\section*{Question: Why does reversible trapping shrink the H/D isotope effect?}

I am comparing the first half-reaction of alumina ALD on two surfaces, one covered with OH and one with OD. Trimethylaluminium, $\mathrm{Al(CH_3)_3}$, arrives from the gas at $150\,^\circ\mathrm{C}$. In my model it is first held at a hydroxyl group as an adduct. The adduct then either desorbs intact or takes the proton of the hydroxyl group and releases methane.

Suppose that proton transfer is the one step that depends on the isotope, with intrinsic ratio $q=k_{\mathrm H}/k_{\mathrm D}$. What ratio should I find between the initial reaction rates on the two surfaces? Is it $q$, is it 1, or something in between? And what exactly does ``initial'' have to mean here?

\section*{Answer}

It lies between the two. If $s$ is the probability that a trapped molecule on the \emph{OH} surface reacts before it desorbs, the ratio of initial rates is
\begin{equation}
\mathcal R = q-(q-1)s .
\label{eq:result}
\end{equation}
Here ``initial'' means early enough that few hydroxyl groups have been used up, but late enough that the adduct population has settled. Trapping must also be slow compared with the loss of adducts by desorption and reaction. The derivation below shows where these conditions enter.

\subsection*{Premises and notation}

Let X stand for H or D. The steps are
\begin{equation}
\mathrm{Al(CH_3)_3(g)} + \mathrm{XO{-}surf}
\;\underset{k_d}{\overset{K}{\rightleftharpoons}}\;
\text{adduct}
\;\xrightarrow{\;k_{\mathrm X}\;}\;
\mathrm{surf{-}O{-}Al(CH_3)_2} + \mathrm{CH_3X(g)} .
\label{eq:scheme}
\end{equation}

I assume the following.

\begin{enumerate}
\item Both surfaces carry the same number $N$ of hydroxyl groups per area. The groups are equivalent and independent, and each holds at most one adduct.
\item A free group traps a molecule with rate $K$. This rate contains the gas flux and the trapping probability, and it is constant during the exposure.
\item An adduct desorbs with rate $k_d$, which restores the free group, or reacts with rate $k_{\mathrm X}$. Both are first-order processes with constant rates. The reaction is irreversible.
\item $K$ and $k_d$ are the same on both surfaces. The isotope changes $k_{\mathrm X}$ alone, and $q=k_{\mathrm H}/k_{\mathrm D}>1$.
\item Hydrogen and deuterium do not exchange between groups, and adducts do not hop from group to group.
\end{enumerate}

All four rates $K$, $k_d$, $k_{\mathrm H}$ and $k_{\mathrm D}$ are positive and have the unit of inverse time.

\subsection*{Step 1: the fate of one trapped molecule}

Take a molecule trapped at time zero. It is lost from the adduct state by two competing processes, so the probability $S(t)$ that it is still there obeys
\begin{equation}
\frac{dS}{dt}=-\lambda_{\mathrm X}S,\qquad
\lambda_{\mathrm X}=k_d+k_{\mathrm X},\qquad S(0)=1 ,
\end{equation}
which gives $S(t)=e^{-\lambda_{\mathrm X}t}$. The probability of reaction between $t$ and $t+dt$ is $k_{\mathrm X}S(t)\,dt$. Summing over all times gives the reaction probability
\begin{equation}
s_{\mathrm X}=\int_0^\infty k_{\mathrm X}e^{-\lambda_{\mathrm X}t}\,dt
=\frac{k_{\mathrm X}}{k_d+k_{\mathrm X}} .
\label{eq:sx}
\end{equation}
The molecule desorbs with the remaining probability $1-s_{\mathrm X}=k_d/(k_d+k_{\mathrm X})$. From here on, $s$ without an index means $s_{\mathrm H}$.

The isotope thus enters the reaction probability twice. It changes the numerator of Eq.~\eqref{eq:sx}, which is the rate of the reaction, and it changes the denominator, which is the inverse lifetime of the adduct. A deuterated adduct reacts more slowly, but it also survives longer and so has more time to react. This second effect is what dilutes the isotope ratio.

\subsection*{Step 2: the reaction rate of the whole surface}

To connect $s_{\mathrm X}$ to a measured rate, let $f(t)$ be the fraction of groups that are free and $a(t)$ the fraction that hold an adduct. The premises give
\begin{align}
\frac{df}{dt}&=-Kf+k_d a, \label{eq:f}\\
\frac{da}{dt}&=Kf-\lambda_{\mathrm X}a, \label{eq:a}
\end{align}
with $f(0)=1$ and $a(0)=0$. The reaction rate per original group is $v_{\mathrm X}(t)=k_{\mathrm X}a(t)$, and the rate per area is $Nv_{\mathrm X}$.

Now eliminate $f$. Differentiating Eq.~\eqref{eq:a} gives $a''=Kf'-\lambda_{\mathrm X}a'$. By Eq.~\eqref{eq:f}, $Kf'=-K(Kf)+Kk_da$, and by Eq.~\eqref{eq:a}, $Kf=a'+\lambda_{\mathrm X}a$. Therefore
\begin{equation}
Kf'=-Ka'-K(\lambda_{\mathrm X}-k_d)a=-Ka'-Kk_{\mathrm X}a ,
\end{equation}
and the adduct fraction obeys
\begin{equation}
a''+(K+\lambda_{\mathrm X})a'+Kk_{\mathrm X}a=0 .
\label{eq:ode}
\end{equation}
The trial solution $e^{-\mu t}$ leads to $\mu^2-(K+\lambda_{\mathrm X})\mu+Kk_{\mathrm X}=0$, with roots
\begin{equation}
\mu_\pm=\frac12\left[K+\lambda_{\mathrm X}\pm
\sqrt{(K+\lambda_{\mathrm X})^2-4Kk_{\mathrm X}}\,\right].
\label{eq:mu}
\end{equation}
The expression under the root equals $(K-\lambda_{\mathrm X})^2+4Kk_d$, which is positive, so the roots are real and distinct. Their sum $K+\lambda_{\mathrm X}$ and their product $Kk_{\mathrm X}$ are positive, so both roots are positive.

The initial conditions $a(0)=0$ and $a'(0)=K$ fix the two coefficients:
\begin{equation}
v_{\mathrm X}(t)=k_{\mathrm X}a(t)
=Kk_{\mathrm X}\,\frac{e^{-\mu_-t}-e^{-\mu_+t}}{\mu_+-\mu_-} .
\label{eq:v}
\end{equation}
This holds for any $K$, and the roots are to be taken for the isotope in question. The rate rises from zero while adducts accumulate, and finally decays because the hydroxyl groups are consumed.

\subsection*{Step 3: what ``initial rate'' means}

We want the rate per trapped molecule before consumption matters. So divide by $K$ and let $K\to0$ at fixed $t$. In this limit Eq.~\eqref{eq:mu} gives $\mu_+\to\lambda_{\mathrm X}$ and $\mu_-\to0$, hence
\begin{equation}
\frac{v_{\mathrm X}(t)}{K}\;\to\;
\frac{k_{\mathrm X}}{\lambda_{\mathrm X}}\left(1-e^{-\lambda_{\mathrm X}t}\right)
=s_{\mathrm X}\left(1-e^{-\lambda_{\mathrm X}t}\right).
\label{eq:lowflux}
\end{equation}
The bracket describes the filling of the adduct state. For $\lambda_{\mathrm X}t\gg1$ it tends to 1, and the initial rate is
\begin{equation}
v_{\mathrm X}^{(0)}=Ks_{\mathrm X} .
\label{eq:v0}
\end{equation}
In words, molecules are trapped at rate $K$ per group, and a fraction $s_{\mathrm X}$ of them reacts.

For a small but finite $K$, the same plateau requires
\begin{equation}
K\ll\lambda_{\mathrm X},\qquad \mu_-t\ll1\ll\mu_+t .
\label{eq:window}
\end{equation}
The first condition makes $\mu_+-\mu_-$ close to $\lambda_{\mathrm X}$. The second sets the numerator of the fraction in Eq.~\eqref{eq:v} close to 1. The conditions must hold for both isotopes.

\subsection*{Step 4: the isotope ratio}

The factor $K$ is common to both surfaces and cancels:
\begin{equation}
\mathcal R=\frac{v_{\mathrm H}^{(0)}}{v_{\mathrm D}^{(0)}}
=\frac{s_{\mathrm H}}{s_{\mathrm D}}
=\frac{k_{\mathrm H}}{k_{\mathrm D}}\;
\frac{k_d+k_{\mathrm D}}{k_d+k_{\mathrm H}} .
\label{eq:ratio1}
\end{equation}
The first factor is $q$. For the second, express each rate through $s$ and $\lambda_{\mathrm H}$. Equation~\eqref{eq:sx} gives
\begin{equation}
k_{\mathrm H}=s\lambda_{\mathrm H},\qquad
k_d=(1-s)\lambda_{\mathrm H},\qquad
k_{\mathrm D}=\frac{k_{\mathrm H}}{q}=\frac{s}{q}\lambda_{\mathrm H} .
\end{equation}
Consequently
\begin{equation}
\mathcal R=q\left[(1-s)+\frac{s}{q}\right]
=q(1-s)+s=q-(q-1)s ,
\end{equation}
which is Eq.~\eqref{eq:result}.

An equivalent form makes the dilution plain:
\begin{equation}
\mathcal R-1=(q-1)(1-s) .
\label{eq:excess}
\end{equation}
The excess of the intrinsic ratio over 1 is multiplied by the probability that an OH-bound adduct desorbs.

\subsection*{Limits}

\textbf{Rare reaction, $s\to0$.} Then $\mathcal R\to q$. The adduct lifetime is set by desorption, which is the same for both isotopes. The ratio of reaction probabilities is then the ratio of reaction rates.

\textbf{Every trapped molecule reacts, $s\to1$.} Then $\mathcal R\to1$. At fixed $q$, this limit means $k_d/k_{\mathrm H}\to0$. Since $k_d/k_{\mathrm D}=q\,k_d/k_{\mathrm H}$, it follows that $s_{\mathrm D}\to1$ as well. Both surfaces then convert molecules at the trapping rate $K$, which does not depend on the isotope.

For $q>1$ and $0<s<1$ the ratio therefore obeys $1<\mathcal R<q$. Within this model, a ratio close to 1 does not show that proton transfer has a small intrinsic isotope effect. It may equally mean that few adducts desorb.

\subsection*{Which reaction probability belongs in the formula?}

The $s$ in Eq.~\eqref{eq:result} belongs to the OH surface. If you know the probability on the OD surface instead, use $s=\mathcal R s_{\mathrm D}$ from Eq.~\eqref{eq:ratio1}. Inserting this into Eq.~\eqref{eq:result} gives $\mathcal R=q-(q-1)\mathcal R s_{\mathrm D}$, and solving for $\mathcal R$ yields
\begin{equation}
\mathcal R=\frac{q}{1+(q-1)s_{\mathrm D}} .
\label{eq:sd}
\end{equation}
The two formulas describe the same ratio, but the two probabilities are not interchangeable.

You can also turn the result around. If $q$ is known independently, a measured $\mathcal R$ gives
\begin{equation}
s=\frac{q-\mathcal R}{q-1} .
\end{equation}
If $q$ is unknown, $\mathcal R$ alone cannot determine both $q$ and $s$. It does give the lower bound $q>\mathcal R$ for any $\mathcal R>1$.

\subsection*{Two measurements that give a different ratio}

\textbf{Too early.} In the low-flux limit, Eq.~\eqref{eq:lowflux} gives the time-dependent ratio
\begin{equation}
\frac{v_{\mathrm H}(t)}{v_{\mathrm D}(t)}
=\mathcal R\,
\frac{1-e^{-\lambda_{\mathrm H}t}}{1-e^{-\lambda_{\mathrm D}t}} .
\end{equation}
As $t\to0$, the fraction tends to $\lambda_{\mathrm H}/\lambda_{\mathrm D}$. By Eq.~\eqref{eq:ratio1}, $\mathcal R=q\lambda_{\mathrm D}/\lambda_{\mathrm H}$, so the ratio starts at $q$, whatever the value of $s$. At that stage both surfaces hold equally many adducts, and the difference in their lifetimes has not yet had an effect. The ratio reaches $\mathcal R$ once $\lambda_{\mathrm D}t\gg1$, because $\lambda_{\mathrm D}<\lambda_{\mathrm H}$ makes the OD surface the slower one to settle.

\textbf{Too late.} The total amount of methane released per original group follows from Eq.~\eqref{eq:v}:
\begin{equation}
\int_0^\infty v_{\mathrm X}\,dt
=\frac{Kk_{\mathrm X}}{\mu_+-\mu_-}
\left(\frac1{\mu_-}-\frac1{\mu_+}\right)
=\frac{Kk_{\mathrm X}}{\mu_+\mu_-}=1 ,
\label{eq:sat}
\end{equation}
where the last step uses the product of the roots. After a saturating exposure, every group has reacted on either surface. The ratio of the saturated amounts is 1 for any $q$ and any $s$. To see the isotope effect you need the rate, or the uptake from an exposure that stops well short of saturation.

\subsection*{Numerical illustration at $150\,^\circ\mathrm{C}$}

Consider a model alumina surface with the scheme of Eq.~\eqref{eq:scheme}. All its kinetic parameters are assumed, so the numbers below are properties of the model. Let the rates have the Arrhenius form
\begin{equation}
k_{\mathrm H}=\nu_r e^{-E_r/k_BT},\qquad
k_{\mathrm D}=\nu_r e^{-(E_r+\Delta)/k_BT},\qquad
k_d=\nu_d e^{-E_d/k_BT} ,
\end{equation}
where $k_B$ is the Boltzmann constant and $\Delta$ is the extra barrier for transfer of a deuteron. The assumed values are $\nu_r=1\ \mathrm{ps^{-1}}$, $\nu_d=100\ \mathrm{ps^{-1}}$, $E_r=0.6\ \mathrm{eV}$, $E_d=0.8\ \mathrm{eV}$ and $\Delta=50\ \mathrm{meV}$.

At $T=423.15\ \mathrm K$ the three rates are
\begin{equation}
k_{\mathrm H}=71.4\ \mathrm{ms^{-1}},\qquad
k_{\mathrm D}=18.1\ \mathrm{ms^{-1}},\qquad
k_d=29.6\ \mathrm{ms^{-1}} .
\end{equation}
The intrinsic ratio is $q=e^{\Delta/k_BT}=3.94$. Equation~\eqref{eq:sx} gives the reaction probabilities $s=0.707$ on OH and $s_{\mathrm D}=0.380$ on OD. The predicted ratio of initial rates is then
\begin{equation}
\mathcal R=q-(q-1)s=1.86 .
\end{equation}

To check the meaning of ``initial'', assume a trapping rate $K=1\ \mathrm{s^{-1}}$ per free group and compare the rates at $t=0.5\ \mathrm{ms}$. On the OD surface the adducts settle within a time of order $1/\mu_+=0.0209\ \mathrm{ms}$. On the OH surface, where the groups are consumed faster, consumption takes a time of order $1/\mu_-=1.41\ \mathrm s$. The chosen time lies between the two, as Eq.~\eqref{eq:window} demands. The full rate law, Eq.~\eqref{eq:v}, gives $v_{\mathrm H}/v_{\mathrm D}=1.8619$, against $\mathcal R=1.8622$ from the short formula. In this model, an intrinsic isotope ratio of $3.94$ therefore appears as an initial-rate ratio of $1.86$.

When during the exposure does the measured rate ratio equal $\mathcal R$? The figure shows $v_{\mathrm H}/v_{\mathrm D}$ from Eq.~\eqref{eq:v} against time, with the temperature held at $150\,^\circ\mathrm{C}$, the trapping rate at $K=1\ \mathrm{s^{-1}}$ and the other parameters as above. The ratio starts near $q$, settles on a long plateau at $\mathcal R$, and finally drops below 1 because the OH groups are consumed faster than the OD groups.

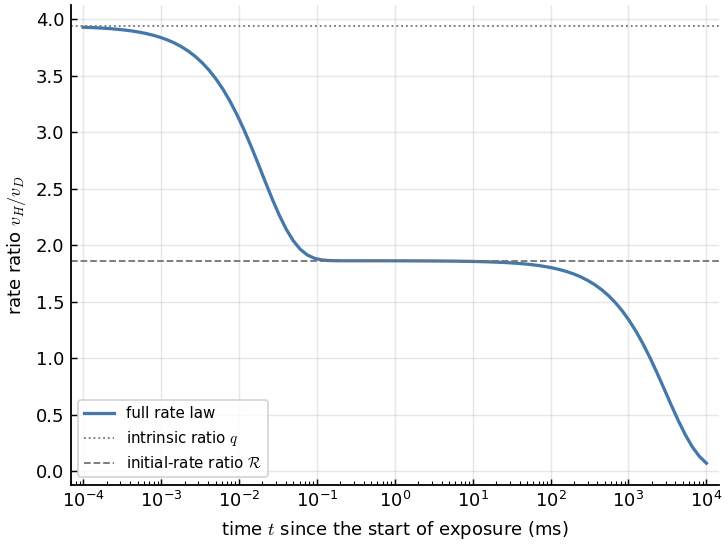

